CRITICAL FILM THICKNESS FOR EDGE FLAKING

Conventions and premises for all problems

A film of thickness h lies on a flat wall. The x direction runs from the film edge into the film, y runs along the edge, and z points away from the wall. Tension is positive. The film is isotropic and linearly elastic, with Young's modulus E and Poisson's ratio ν, where 0 < ν < 1/2, and its strains are small. The wall is rigid: forces from the film do not deform it.

While bonded, the film carries the equal biaxial stress σx = σy = s > 0, uniform through the thickness, with σz = 0. Elastic strains εx and εy are counted from the stress-free film.

An edge flaw has separated the film from the wall for 0 < x < a. Its front is straight and parallel to y. The film is long in y, all its x–z sections are equivalent, and no point moves along y during separation. The separated faces carry no traction. Lengths along x, including a, are measured on the film in its bonded state. Energies of the whole film are given per unit length of front.

G denotes the energy release rate, the elastic energy set free per unit area of new separation. Γ denotes the interface toughness, the energy needed per unit area of separation under the loading mix at the front. "Flaking" means the advance of this front.

PROBLEM 1. The bonded film

Find the elastic strain and the elastic energy per volume of the bonded film.

Solution

With σz = 0, Hooke's law reads

εx = (σx − νσy)/E,  εy = (σy − νσx)/E.

Setting both stresses equal to s gives the same strain in both directions:

ε₀ = (1 − ν)s/E.

Solving Hooke's law for the stresses gives

σx = E′(εx + νεy),  σy = E′(εy + νεx),  E′ = E/(1 − ν²).

The energy per volume is half the sum of stress times strain:

w = (σxεx + σyεy)/2 = E′(εx² + εy² + 2νεxεy)/2.

In the bonded film each of the two directions contributes sε₀/2. Therefore

w₀ = sε₀ = (1 − ν)s²/E.

PROBLEM 2. The separated strip

The flaw is long enough that the disturbance around the front has died out before the edge is reached. Find the stresses, the change of length and the energy per volume in this undisturbed part of the strip.

Solution

Cut the strip at some x between the edge and the front. The piece on the edge side has a free end and free faces, so no force in the x direction can act across the cut. The uniform state that meets this condition has

σx = 0.

This state also satisfies the condition at the free edge, and it produces no bending moment about y.

Along y the strip cannot shorten, because no point moves in that direction. The strain along the front keeps its bonded value:

εy = ε₀.

Hooke's law with σx = 0 then gives

σy = Eε₀ = (1 − ν)s,  εx = −νσy/E = −νε₀.

The strip has lost its stress across the front but retains a stress along it. Its strain in x has changed from ε₀ to −νε₀. The contraction per unit length is

δ₀ = (1 + ν)ε₀ = (1 − ν²)s/E.

With σx = 0, the y direction alone contributes to the energy:

w₁ = σyε₀/2 = (1 − ν)²s²/(2E).

PROBLEM 3. The energy release rate

The front advances by da while the pattern of stress around it moves along unchanged. Find G.

Solution

Let the bonded film ahead of the front also extend beyond the disturbed zone. The film then has three parts: an undisturbed separated strip, a zone around the front, and an undisturbed bonded film. When the front advances by da, the zone is shifted but its energy stays the same. The separated strip gains the material length da, and the bonded film loses it. The elastic energy U changes by

dU = h(w₁ − w₀)da.

The rigid wall stores no energy and does not move, and the outer edge is free. No external work is done, so

G = −dU/da = h(w₀ − w₁).

Insert the two energy densities:

w₀ − w₁ = (1 − ν)s²/E − (1 − ν)²s²/(2E)
        = (1 − ν)s²[2 − (1 − ν)]/(2E)
        = (1 − ν)(1 + ν)s²/(2E).

The result is

G = (1 − ν²)s²h/(2E).

The flaw length a does not appear. This is the meaning of steady advance: a longer flaw gives the same driving energy.

PROBLEM 4. Check by pulling the strip back

Obtain the same G from the work needed to return the separated strip to its bonded length.

Solution

Start from the relaxed strip and stretch it in x by δ per unit length, holding εy = ε₀. By Problem 1, a change of εx at fixed εy changes σx by E′ times that change. Since σx starts at zero,

σx = E′δ.

The bonded length is restored at δ = δ₀. There the stress is

σx = E′δ₀ = [E/(1 − ν²)]·[(1 − ν²)s/E] = s,

as required. The work per unit area of strip is

h ∫ E′δ dδ from 0 to δ₀ = hE′δ₀²/2 = (1 − ν²)s²h/(2E).

The strip is now in the bonded state. The work put in equals the energy that separation had released, in agreement with Problem 3.

PROBLEM 5. A front zone worked out in full

Replace the perfect bond by a thin elastic layer between film and rigid wall. Where the film is displaced by u in the x direction, the layer pulls it back with the shear traction ku. Treat σx as uniform through the film thickness. The bonded film extends far ahead of the front. Find the front zone and show that its stiffness k does not affect G.

Solution

Let ξ = x − a be the distance ahead of the front. The displacement u is counted from the bonded state, so

σx = s + E′ du/dξ.

Balance of forces on a short piece of film requires

h dσx/dξ = ku.

Together these give hE′ d²u/dξ² = ku. The conditions are σx = 0 at ξ = 0 and u → 0 far ahead. The solution is

u = (sλ/E′) exp(−ξ/λ),  σx = s[1 − exp(−ξ/λ)],  λ = √(hE′/k).

The film near the front moves towards the bonded interior, and the stress recovers over the length λ.

At fixed εy the film energy per volume is w₁ + σx²/(2E′). Relative to the undisturbed bonded film, the front zone has the energy

Uz = ∫ [h(σx² − s²)/(2E′) + ku²/2] dξ from 0 to ∞.

Write q = exp(−ξ/λ). The first term is hs²(q² − 2q)/(2E′). Because k = hE′/λ², the second is hs²q²/(2E′). The integrals of q and q² are λ and λ/2, so

Uz = [hs²/(2E′)](λ − 2λ) = −hs²λ/(2E′).

This energy does not depend on a. The separated strip contributes −hs²a/(2E′) relative to the bonded film, and differentiating the total gives

G = hs²/(2E′) = (1 − ν²)s²h/(2E).

The layer element at the front gives the same value. Its energy per area is

ku(0)²/2 = (hE′/λ²)(sλ/E′)²/2 = hs²/(2E′).

Both λ and k have cancelled. The stiffness of the layer sets the width of the front zone, while the release rate follows from the states on its two sides.

PROBLEM 6. The critical thickness

(a) Find the thickness at which steady flaking starts.
(b) Compare it with the value obtained if the film were wrongly assumed to release all its energy at the front.
(c) Find how the threshold responds to changes of stress and toughness.

Solution

(a) By the Griffith criterion the front can advance when G reaches Γ. Setting (1 − ν²)s²h/(2E) = Γ gives

h_c = 2EΓ/[(1 − ν²)s²].

For h < h_c the released energy is too small to separate the interface. For h > h_c there is an excess

G − Γ = Γ(h/h_c − 1)

per unit area. Since G does not depend on a, the condition remains met as the front moves, as long as the premises of the steady state hold.

(b) Complete release would give G = hw₀ and the threshold

h_full = EΓ/[(1 − ν)s²] = h_c(1 + ν)/2.

This lies below h_c because ν < 1. The error comes from ignoring the stress (1 − ν)s that the strip retains along the front.

(c) At fixed E and ν, h_c is proportional to Γ/s². Doubling the toughness doubles the critical thickness, while doubling the stress divides it by four. If the stress rises by the fraction d, the threshold becomes h_c/(1 + d)².

PROBLEM 7. Cooling the coated wall

The film grows with stress s₀ at the wall temperature T₀. The coated wall is then cooled uniformly to T = T₀ − θ. The linear expansion coefficient of the film exceeds that of the wall by Δα > 0. Take Δα, E, ν and Γ as independent of temperature, and neglect changes of h. Find the stress, the critical thickness and the cooling at which a film of given thickness starts to flake.

Solution

A free film would contract by Δαθ more than the wall. The bond prevents this, which adds the elastic strain Δαθ in both directions. For equal biaxial strain the stress is E/(1 − ν) times the strain, so

s(θ) = s₀ + EΔαθ/(1 − ν).

The wall is rigid against film forces, but its own thermal contraction is included here. Separation takes place at the temperature reached, so Problem 6 applies with the current stress:

h_c(θ) = 2EΓ/[(1 − ν²)s(θ)²].

Cooling raises the tension and lowers the threshold. A film of thickness h reaches its threshold when the stress equals

s_h = √{2EΓ/[(1 − ν²)h]}.

If s_h > s₀, the required cooling is

θ_c = (1 − ν)(s_h − s₀)/(EΔα).

If s_h ≤ s₀, the film meets the flaking condition already at T₀.

PROBLEM 8. Amorphous silicon on a quartz reactor wall

A deposition reactor is represented by a model amorphous silicon film on a model quartz wall. The assumed film parameters are E = 100 GPa, ν = 0.25 and growth stress s₀ = 0.4 GPa in tension. The interface toughness is assumed to be Γ = 2 J/m², and the expansion difference Δα = 2 ppm/K. Each run adds 100 nm of film with the same growth stress. The wall stays at 850 K between runs and is later cooled to 300 K. A sufficiently long straight edge flaw is present.

(a) Find the critical thickness at the deposition temperature and after cooling.
(b) Find how many complete runs the film can receive before each threshold is passed.
(c) The wall is cooled after 20 runs. Find the temperature at which flaking starts.
(d) Find the permitted number of runs if the total stress may exceed the calculated value by an assumed fraction of 0.1 at every temperature.

Solution

(a) At the deposition temperature s = s₀, and

h_c(hot) = 2EΓ/[(1 − ν²)s₀²] = 2.67 µm.

Cooling by θ = 550 K adds the stress

EΔαθ/(1 − ν) = 0.147 GPa.

The total becomes 0.547 GPa, and the threshold falls to

h_c(cold) = 1.43 µm.

(b) Divide each threshold by the thickness per run and round down. The film can receive 26 complete runs if the wall remains hot. If it is to be cooled to 300 K without meeting the flaking condition, the number is 14. One further run passes the threshold in each case.

(c) After 20 runs the film thickness is 2 µm, which lies between the two thresholds. At the deposition temperature

G = 1.50 J/m²,

which is below Γ. After complete cooling with the film still bonded ahead of the flaw it would be

G = 2.80 J/m²,

which is above Γ. The threshold is therefore crossed during cooling. The stress needed is

s_h = 0.462 GPa,

and Problem 7 gives

θ_c = 232 K,  T = T₀ − θ_c = 618 K.

In this model the film stays attached while the wall is hot and begins to flake when the wall has cooled to that temperature.

(d) The higher stress divides the cold threshold by (1 + d)², with d = 0.1:

h = 1.18 µm.

This permits 11 complete runs before cooling. The corresponding hot threshold is larger, so the cold state sets the limit.

The critical thickness falls throughout the cooling from 850 K to 300 K, both for the calculated stress and for a stress higher by the fraction d = 0.1. Both curves are drawn against the wall temperature for E = 100 GPa, ν = 0.25, s₀ = 0.4 GPa, Γ = 2 J/m² and Δα = 2 ppm/K. The horizontal line for the film after 20 runs meets the curve for the calculated stress at 618 K, and it meets the curve for the higher stress while the wall is still warmer.

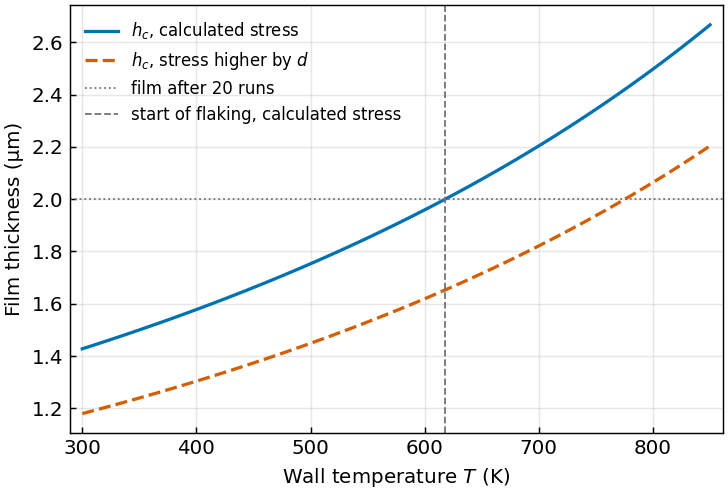

Final result: for steady advance from a sufficiently long straight edge flaw on a rigid wall,

h_c = 2EΓ/[(1 − ν²)s²].

For the model reactor film this gives 2.67 µm at 850 K and 1.43 µm at 300 K.